Three identical atoms, each modelled as an electron on a spring, interact through their fluctuating dipoles. Their three-body energy is what remains after the three pair energies are subtracted. It is repulsive for an equilateral triangle and attractive for an evenly spaced line. How do the two strengths compare at a spacing of $R=2$ Å? The figure plots neither energy, only how far each departs from its leading term, the Axilrod–Teller–Muto (ATM) energy.

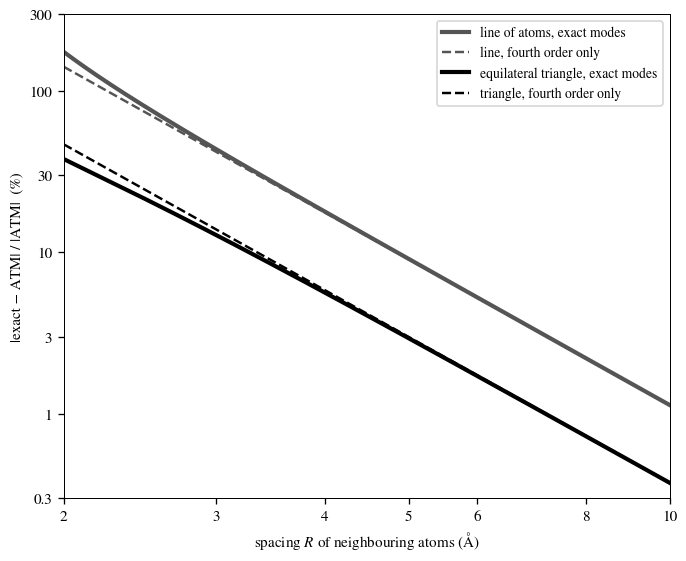

The ATM energies are $+\tfrac{11}{8}C_9/R^9$ for the triangle and $-\tfrac14C_9/R^9$ for the line, with the same coefficient $C_9$. At this order the line's attraction is therefore $2/11\approx0.18$ of the triangle's repulsion, at any spacing.

Now read the two solid curves at the left edge: $175\pm10\,\%$ for the line and $38\pm2\,\%$ for the triangle.

The axis shows magnitudes, so the signs must come from elsewhere. The fourth-order term lowers the energy in both shapes, which strengthens the line's attraction and weakens the triangle's repulsion. Higher orders don't reverse this: a deviation that changed sign would pass through zero, and its curve would plunge on the logarithmic axis. Neither solid curve does. Hence

$$\frac{|E_{\rm line}|}{E_{\rm triangle}}=\frac{2}{11}\times\frac{1+1.75}{1-0.38}\approx0.81.$$

Taking both reading errors in their least favourable directions gives a range of 0.75 to 0.86.

The attraction has grown from less than a fifth of the repulsion to about four fifths. The two corrections compound because one enlarges the numerator while the other shrinks the denominator. This ratio belongs to point dipoles without short-range damping; in real atoms 2 Å apart, overlapping electron clouds would change it.

Repeat the two readings at 3 Å and you should find a ratio near 0.3, already much closer to the ATM value.